# Runaway field for polar-phonon energy loss in a gate insulator

An electron injected into the oxide of a memory cell gains energy from the field and loses it by emitting longitudinal optical phonons. The task is to find the largest field $F_c$ at which this loss can still balance the gain.

## The balance to be solved

**Premises.** The conduction band is parabolic and isotropic with mass $m$, and $E$ is measured from its bottom. One dispersionless mode of frequency $\omega$ couples to the electron through the unscreened Fröhlich interaction. The temperature tends to zero, so there are no phonons to absorb. Final states are empty, and Fermi's golden rule gives the emission rate. The electron moves along the accelerating force, and gain and loss are compared as mean rates.

**Conventions.** SI units are used, $q>0$ is the elementary charge, $F$ is the field magnitude, $Q$ is the phonon wave number and $\Omega$ is the crystal volume. The relative permittivities above and below the mode are $k_\infty$ and $k_s$. Let

$$x=\frac{E}{\hbar\omega},\qquad F_0=\frac{q m\omega}{4\pi\varepsilon_0\hbar}\left(\frac1{k_\infty}-\frac1{k_s}\right).$$

The squared matrix element for emission is

$$|M_Q|^2=\frac{q^2\hbar\omega}{2\varepsilon_0\Omega Q^2}\left(\frac1{k_\infty}-\frac1{k_s}\right).$$

In the golden rule, the sum over phonon wave vectors becomes an integral. The factor $Q^2$ of the volume element cancels the $1/Q^2$ of the coupling. The angular integral over the energy delta function gives $1/(\hbar vQ)$, where $v$ is the electron speed. What remains is $\int dQ/Q$, so the emission rate is

$$W=\frac{q^2\omega}{4\pi\varepsilon_0\hbar v}\left(\frac1{k_\infty}-\frac1{k_s}\right)\Lambda,\qquad \Lambda=\ln\frac{Q_+}{Q_-}. \tag{1}$$

Energy and momentum conservation set the limits

$$Q_\pm=\sqrt{\frac{2m\omega}{\hbar}}\left(\sqrt{x}\pm\sqrt{x-1}\right),\qquad x\ge1. \tag{2}$$

The gain rate is $qFv$ and the loss rate is $\hbar\omega W$. Equating them and using $v^2=2x\hbar\omega/m$ gives the field balanced at energy $x$:

$$F_{\rm bal}(x)=F_0\,\frac{\Lambda(x)}{2x}. \tag{3}$$

The runaway field is the maximum of this function.

> **Pause and predict.** The logarithm grows with $x$ and the factor $1/x$ falls. Will the maximum lie far above the emission threshold $x=1$, or near it?

## An attempt that is wrong

**This attempt contains an error, and its answer is wrong.**

For $x\gg1$, $\sqrt{x-1}$ approaches $\sqrt{x}$, and the product $Q_+Q_-=2m\omega/\hbar$ is fixed. Hence

$$\Lambda\simeq\ln(4x). \tag{W1}$$

Insert this into the balance and look for its maximum:

$$\frac{d}{dx}\,\frac{\ln(4x)}{2x}=\frac{1-\ln(4x)}{2x^2}=0. \tag{W2}$$

The solution is $x=e/4$, where $e$ is Euler's number, and the attempt concludes

$$F_c=\frac{2}{e}\,F_0\qquad\textbf{(wrong)}. \tag{W3}$$

The coefficient is 0.736, and the energy is 0.680 $\hbar\omega$.

> **Pause and predict.** Which of these two numbers can be rejected without another calculation?

## The symptom

The energy gives the error away. An electron with $x<1$ has less energy than one phonon, so it cannot emit one. The attempt has placed the strongest braking where there is no braking at all.

## The faulty line

Line (W1) is a valid limit for $x\gg1$. The fault is line (W2), which uses that limit to locate a maximum without checking that the maximum lies at $x\gg1$.

> **Pause and predict.** Suppose the search is restricted to $x\ge1$. Does that rescue the attempt?

It does not. For $x\ge1$, $\ln(4x)>1$, so the approximate curve falls throughout the allowed range. Its largest value is then at threshold, where it equals $\ln 2$, or 0.693. But at threshold $Q_+=Q_-$ by (2), so the true $\Lambda$ is zero. The restricted search selects a point at which the actual loss vanishes.

The sign of the error also follows from (2). Since

$$\frac{Q_+}{Q_-}=\left(\sqrt{x}+\sqrt{x-1}\right)^2<4x,$$

the high-energy logarithm overstates the loss at every finite $x\ge1$.

## The mended derivation

Keep the full logarithm:

$$\Lambda=2\ln\left(\sqrt{x}+\sqrt{x-1}\right)=2\,\operatorname{arcosh}\sqrt{x}.$$

Equation (3) becomes

$$F_{\rm bal}(x)=F_0\,\frac{\operatorname{arcosh}\sqrt{x}}{x}. \tag{4}$$

> **Pause and predict.** Which substitution removes both the square root and the inverse function?

Set $x=\cosh^2u$ with $u\ge0$. Then

$$\frac{F_{\rm bal}}{F_0}=\frac{u}{\cosh^2u},\qquad \frac{d}{du}\,\frac{u}{\cosh^2u}=\frac{1-2u\tanh u}{\cosh^2u}.$$

The product $u\tanh u$ rises steadily from zero without bound. The derivative therefore changes sign once, from positive to negative, at

$$2u_c\tanh u_c=1. \tag{5}$$

This is the global maximum. Its root is $u_c=$ 0.772, which gives

$$F_c=\frac{u_c}{\cosh^2u_c}\,F_0,\qquad E_c=\hbar\omega\cosh^2u_c. \tag{6}$$

The coefficient of $F_0$ is 0.448, and the energy is 1.72 $\hbar\omega$. The maximum lies above threshold, as it must. At this energy the full $\Lambda$ is 1.54, whereas $\ln(4x)$ gives 1.93.

> **Pause and predict.** How many balance energies are there for a field between zero and $F_c$?

There are two, because the curve (4) rises from zero to its maximum and then falls back towards zero. At the lower one, a small increase in energy makes the loss exceed the gain, so the balance is stable. At the upper one, a small increase makes the gain exceed the loss, so the balance is unstable.

Keeping the full logarithm in (3) moves the maximum from below the emission threshold to $E_c$ above it, as the plot of $F_{\rm bal}/F_0$ against $x$ shows for both logarithms. The full curve is set to zero below $x=1$, where no phonon can be emitted, and no material parameter enters in these units. The two curves draw together at high energy but differ strongly near threshold, where the attempt used the approximation.

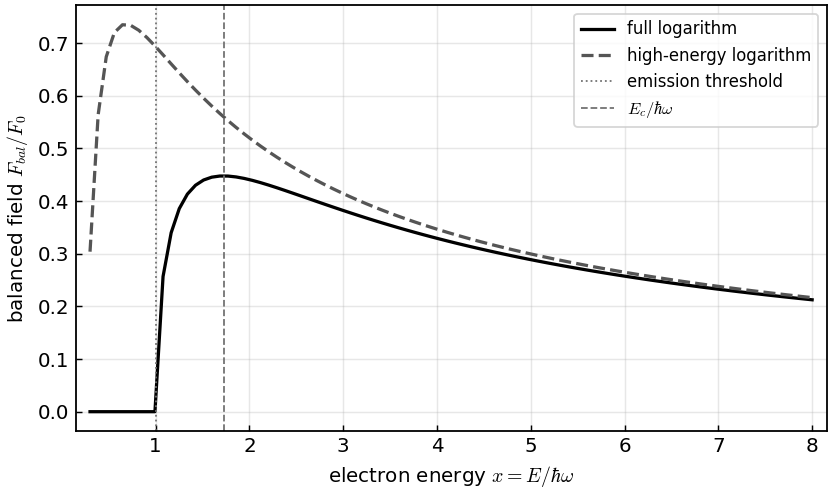

For $F>F_c$ there is no balance. Along a path $s$ in the direction of the force, the mean energy obeys

$$\frac{dE}{ds}\ge q(F-F_c)>0. \tag{7}$$

Under the stated premises, this mode alone cannot stop the heating.

## Size of the error in a gate oxide

Take a model gate oxide with an assumed longitudinal phonon energy of 153 meV, an assumed mass of 0.5 free-electron masses, and assumed permittivities $k_\infty=$ 2.2 and $k_s=$ 4.0. These give $F_0=$ 0.296 V/nm.

| Treatment | Energy at maximum (meV) | Claimed $F_c$ (V/nm) |
|---|---:|---:|
| High-energy logarithm, wrong | 104 | 0.218 |
| Same, restricted to $x\ge1$, wrong | 153 | 0.205 |
| Full logarithm | 264 | 0.132 |

The wrong attempt overstates the runaway field by 0.0852 V/nm, or 64.3 %. The percentage does not depend on the assumed parameters, because $F_0$ cancels in the ratio.

> **Pause and predict.** The oxide field is 0.18 V/nm. What does each treatment say about an injected electron?

The wrong attempt places this field below its limit and promises a balance. The mended result places it above $F_c$. By (7), the electron's mean energy then rises by at least 0.476 eV over a path of 10 nm in this model. The slip turns a runaway condition into an apparently stable one.